APPARENT REACTION ORDER FROM ACID AGGREGATION: SOLUTION KEY

QUESTION

In a chemically amplified resist, acid catalyses the removal of protecting groups during the post-exposure bake. Part of the acid is bound in aggregates of n molecules, in equilibrium with free acid. Let w be the fraction of all acid molecules that sit in aggregates.

(a) Derive the aggregation equilibrium and the acid balance, and show that the total acid concentration fixes the free acid concentration.
(b) Find how the free acid concentration responds to the total acid concentration.
(c) Find the local reaction order in total acid when only free acid reacts, and when only aggregates react.
(d) Find the bounds of both orders and their change with total acid.
(e) Find the order when both forms react.
(f) Solve the case of dimers in closed form.
(g) Relate the local order to the order obtained from two films with different acid contents.
(h) Apply the results to a model film with triflic acid dimers in a nonpolar protected polymer.

PREMISES AND CONVENTIONS

P1. The film is uniform, and its temperature T and volume are constant during the bake. No acid is lost or created during the bake.

P2. Acid exists in two forms: free acid, treated as one species with number density h, and aggregates of exactly n acid molecules, with number density a. The integer n is at least 2. Acid bound for a moment to a protecting group is left out of the balance.

P3. The two forms are in equilibrium while deprotection proceeds. Both behave as ideal solutes, and their standard chemical potentials depend neither on the acid content nor on the extent of deprotection.

P4. Deprotection is first order in the protected groups. If p is the fraction of groups still protected, then dp/dt = −q p, where the rate coefficient q depends on the acid. The reaction returns the acid it uses.

The total acid concentration c counts acid molecules, whatever form they are in. An aggregate therefore counts n times. The local order in total acid is

m = d ln q / d ln c,

taken at fixed temperature and fixed rate constants. Each logarithm is that of a quantity divided by a fixed reference value; the reference values drop out on differentiation.

SOLUTION (a): EQUILIBRIUM AND ACID BALANCE

For ideal solutes with a common reference density c₀, the chemical potentials per particle are

μ_h = μ_h° + k_B T ln(h/c₀),
μ_a = μ_a° + k_B T ln(a/c₀).

The formation of one aggregate consumes n free molecules, so equilibrium requires μ_a = n μ_h. Inserting the two expressions gives

ln(a/c₀) = n ln(h/c₀) − (μ_a° − n μ_h°)/(k_B T).

Exponentiation gives the law of mass action,

a = β hⁿ,   β = c₀^(1−n) exp[−(μ_a° − n μ_h°)/(k_B T)].   (1)

By P1 and P3, β is a constant. Its unit is that of volume to the power n − 1.

Counting acid molecules gives the balance

c = h + n a = h + n β hⁿ.   (2)

The right-hand side of (2) is zero at h = 0, grows without bound, and has the derivative

dc/dh = 1 + n² β hⁿ⁻¹ > 0.   (3)

It is continuous and strictly increasing, so every positive c belongs to one positive h. Because the derivative does not vanish, h is also a differentiable function of c. The derivative d ln h / d ln c therefore exists.

The aggregated fraction of all acid molecules is

w = n a / c = n β hⁿ / (h + n β hⁿ),   1 − w = h / c.   (4)

This fraction is weighted by acid molecules. It differs from the fraction x = a/(h + a) of dissolved particles that are aggregates. With h proportional to 1 − x and a proportional to x, equation (4) gives

w = n x / [1 + (n − 1)x].   (5)

SOLUTION (b): RESPONSE OF FREE ACID TO TOTAL ACID

Multiply (3) by h/c to obtain the logarithmic derivative of the balance:

d ln c / d ln h = (h/c)(dc/dh) = (h + n² β hⁿ)/c.

The first term is h/c = 1 − w. The second is n times n β hⁿ/c, which is n w. Hence

d ln c / d ln h = 1 − w + n w = 1 + (n − 1)w.   (6)

Denote this quantity by D. Since c is a strictly increasing function of h with a nonzero derivative, the derivative of the inverse function is the reciprocal:

d ln h / d ln c = 1/D,   D = 1 + (n − 1)w.   (7)

The factor D has a direct reading. A small relative increase ε of free acid raises the free part of the acid by the relative amount ε and the aggregated part by nε, to first order in ε. Weighted by the shares 1 − w and w, the total rises by Dε.

If the particle fraction x is given instead of w, insertion of (5) into D yields

D = [1 + (n − 1)x + n(n − 1)x] / [1 + (n − 1)x]
  = [1 + (n² − 1)x] / [1 + (n − 1)x].

Using x in place of w in (7) would thus give a different value whenever 0 < x < 1.

SOLUTION (c): THE TWO LOCAL ORDERS

Case 1: only free acid reacts. The rate coefficient is q = k₁h with constant k₁. Then ln q differs from ln h by a constant, and (7) gives

m_free = d ln h / d ln c = 1 / [1 + (n − 1)w].   (8)

Case 2: only aggregates react. The rate coefficient is q = kₙa with constant kₙ, where kₙ refers to one aggregate and not to one acid molecule in it. From (1), q = kₙβ hⁿ, so d ln q / d ln h = n. The chain rule and (7) give

m_agg = n (d ln h / d ln c) = n / [1 + (n − 1)w].   (9)

Equations (8) and (9) are the required results. At the same composition they obey m_agg = n m_free.

The elementary step in case 1 is first order in free acid at every composition. The order in total acid is below 1 because the free fraction h/c = 1 − w falls as total acid rises, as (13) below shows. In case 2 the step is first order in aggregates, and the order in total acid exceeds 1 because the aggregated fraction w rises with total acid.

Both results can be inverted when n and the reacting form are known:

w = (1/m_free − 1)/(n − 1),   w = (n/m_agg − 1)/(n − 1).   (10)

SOLUTION (d): BOUNDS AND CHANGE WITH TOTAL ACID

For positive c, both h and a are positive, so 0 < w < 1 and 1 < D < n. Equations (8) and (9) then give

1/n < m_free < 1,   1 < m_agg < n.   (11)

The two ranges do not overlap. Under the premises, an order below 1 rules out a reaction by aggregates alone, and an order above 1 rules out a reaction by free acid alone.

To find the direction of change, form the ratio of the two fractions in (4):

w/(1 − w) = n β hⁿ⁻¹.   (12)

Take the logarithm and differentiate with respect to ln h. The left side gives [1/w + 1/(1 − w)] dw/d ln h, which equals [1/(w(1 − w))] dw/d ln h. The right side gives n − 1. Thus

dw/d ln h = (n − 1) w(1 − w).

Multiplication by d ln h / d ln c = 1/D gives

dw/d ln c = (n − 1) w(1 − w)/D > 0.   (13)

The aggregated fraction rises with total acid. Differentiating m_free = 1/D with respect to w gives −(n − 1)/D², and the chain rule with (13) yields

dm_free/d ln c = −(n − 1)² w(1 − w)/D³ < 0.   (14)

The order m_agg is n times as large, so it falls with total acid as well.

The end points follow from (12). As c tends to zero, h tends to zero by (2), and so does w. Then m_free tends to 1 and m_agg tends to n. As c grows without bound in the model, h does too, and w tends to 1. Then m_free tends to 1/n and m_agg tends to 1.

These limits can be checked against the balance itself. When nearly all acid is free, c ≈ h and a ≈ β cⁿ, which gives the orders 1 and n. When nearly all acid is aggregated, c ≈ n β hⁿ, so h is proportional to c^(1/n) and a to c. This gives the orders 1/n and 1.

SOLUTION (e): BOTH FORMS REACT

Let the two paths act in parallel:

q = k₁h + kₙa.

Let φ = kₙa/q be the share of the rate carried by aggregates. Since da/d ln h = n a,

d ln q / d ln h = (k₁h + n kₙa)/q = (1 − φ) + nφ = 1 + (n − 1)φ.

With (7), the order becomes

m = [1 + (n − 1)φ] / [1 + (n − 1)w].   (15)

Setting φ = 0 returns (8), and setting φ = 1 returns (9).

Equation (15) gives m = 1 if and only if φ = w. To express this condition by rate constants, compare

φ/(1 − φ) = (kₙ/k₁)(a/h)   and   w/(1 − w) = n a/h.

The two are equal if and only if kₙ = n k₁. In that case an aggregate reacts as fast as n separate free molecules. The direct check is q = k₁(h + n a) = k₁c, which is first order in total acid at every composition. If kₙ < n k₁, then φ < w and m < 1; if kₙ > n k₁, then φ > w and m > 1.

An order of 1 therefore does not prove that aggregates are absent. It follows also when aggregated and free acid molecules have the same reactivity per molecule.

SOLUTION (f): DIMERS IN CLOSED FORM

For n = 2 the balance (2) is the quadratic equation

2β h² + h − c = 0.

Its positive root is

h = (s − 1)/(4β),   s = √(1 + 8βc).   (16)

The other root is negative and is discarded. From the definition of s, c = (s² − 1)/(8β) = (s − 1)(s + 1)/(8β). Division gives

h/c = 2/(s + 1),   w = 1 − h/c = (s − 1)/(s + 1).   (17)

Therefore 1 + w = 2s/(s + 1), and (8) and (9) become

m_free = ½(1 + 1/s),   m_dimer = 1 + 1/s.   (18)

An independent check differentiates (16) directly. Since ds/dc = 4β/s, the derivative is dh/dc = 1/s. Then

d ln h / d ln c = (c/h)(dh/dc) = [(s + 1)/2](1/s) = ½(1 + 1/s),

in agreement with (18).

The dimensionless product βc alone sets the orders. Half of the acid is dimerised when (s − 1)/(s + 1) = ½, which means s = 3 and βc = 1. At that point m_free = 2/3 and m_dimer = 4/3.

The local order m in total acid is plotted against βc for dimers, n = 2, with either free acid or dimers as the only reacting form. Both orders fall as βc rises, m_free from near 1 towards 1/2 and m_dimer from near 2 towards 1, so the two curves stay on opposite sides of m = 1. The vertical line marks the composition at which half of the acid is dimerised.

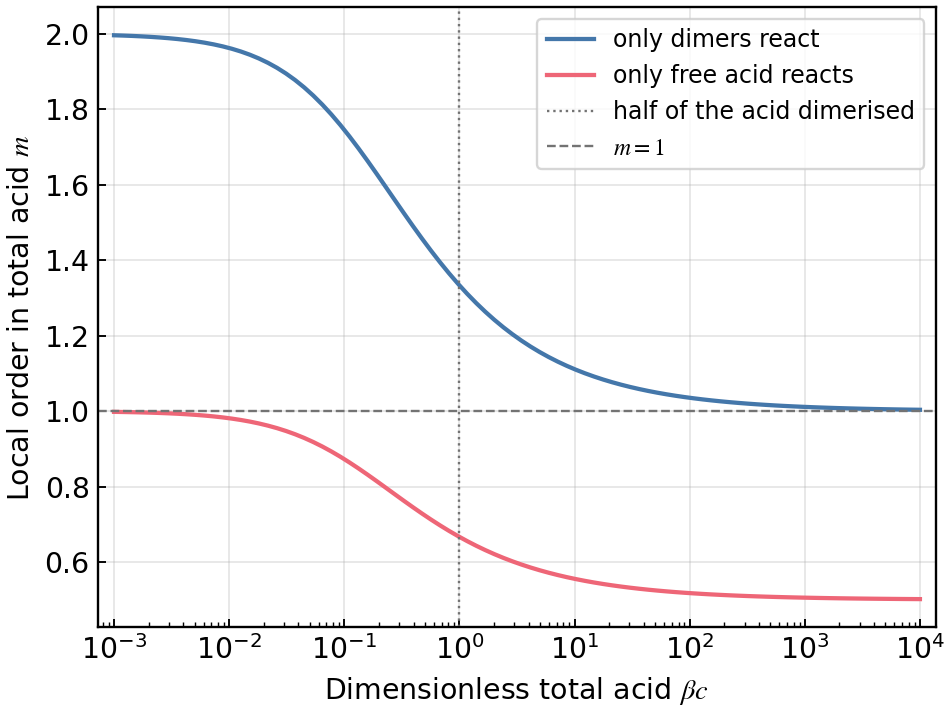

SOLUTION (g): ORDER FROM TWO FILMS

By P1 and P3, the total acid and β do not change during the bake, so h, a and q are constant in time. Integration of dp/dt = −q p from p = 1 at t = 0 gives

p = exp(−q t),   q = −(ln p)/t.   (19)

Take two films with total acid c₁ < c₂, baked at the same temperature for the same time. Their rate coefficients q₁ and q₂ follow from (19). The order assigned to the pair is

M = ln(q₂/q₁) / ln(c₂/c₁).

Because m = d ln q / d ln c, integration between the two films gives

M = [1/ln(c₂/c₁)] ∫ m d ln c,   from c₁ to c₂.   (20)

M is thus the mean of the local order on a logarithmic concentration scale. When only one form reacts, (14) shows that m falls strictly with c. The mean then lies between the end values:

m(c₂) < M < m(c₁).   (21)

In the limit c₂ → c₁, both bounds meet and M becomes the local order. For a wider pair, the value M belongs to the interval and cannot be assigned to either end film.

SOLUTION (h): TRIFLIC ACID DIMERS IN A NONPOLAR PROTECTED POLYMER

The model film contains triflic acid, CF₃SO₃H, in a nonpolar protected polymer, and the aggregates are taken to be dimers, n = 2. The total acid concentration is c₁ = 0.02 nm⁻³. The dimerisation constant at the bake temperature is assumed to be β = 150 nm³. The rate constant of free acid is assumed to be k₁ = 5 nm³ s⁻¹, and the bake lasts 60 s. The results are those of this model.

Step 1: composition. Equation (16) gives

βc₁ = 3,
s = √(1 + 8βc₁) = 5,
h = (s − 1)/(4β) = 0.00667 nm⁻³,
a = β h² = 0.00667 nm⁻³.

The aggregated fraction is w = 2a/c₁ = 0.667. The balance h + 2a returns 0.0200 nm⁻³, the given total.

Step 2: local orders. With n = 2,

only free acid reacts: m_free = 1/(1 + w) = 0.600,
only dimers react: m_dimer = 2/(1 + w) = 1.20.

Step 3: deprotection when only free acid reacts. The rate coefficient is q₁ = k₁h = 0.0333 s⁻¹. By (19), the protected fraction left after the bake is p₁ = 0.135.

Step 4: a second film with twice the total acid, c₂ = 2c₁. The same equations give s = 7, h = 0.0100 nm⁻³ and w = 0.750. Free acid rises by the factor 1.50, which is less than 2, while the dimer concentration rises by the factor 2.25, which is more than 2. If only free acid reacts, the protected fraction left after the same bake is p₂ = 0.0498.

Step 5: order from the two films. If only free acid reacts,

M = ln(h₂/h₁)/ln 2 = 0.585.

This lies between the local orders 0.571 in the second film and 0.600 in the first, as (21) requires. If only dimers react, the pair gives M = ln(a₂/a₁)/ln 2 = 1.17, between 1.14 and 1.20.

Answer for the first film: with a fraction 0.667 of the acid in dimers, the local order in total acid is 0.600 if only free acid reacts and 1.20 if only dimers react.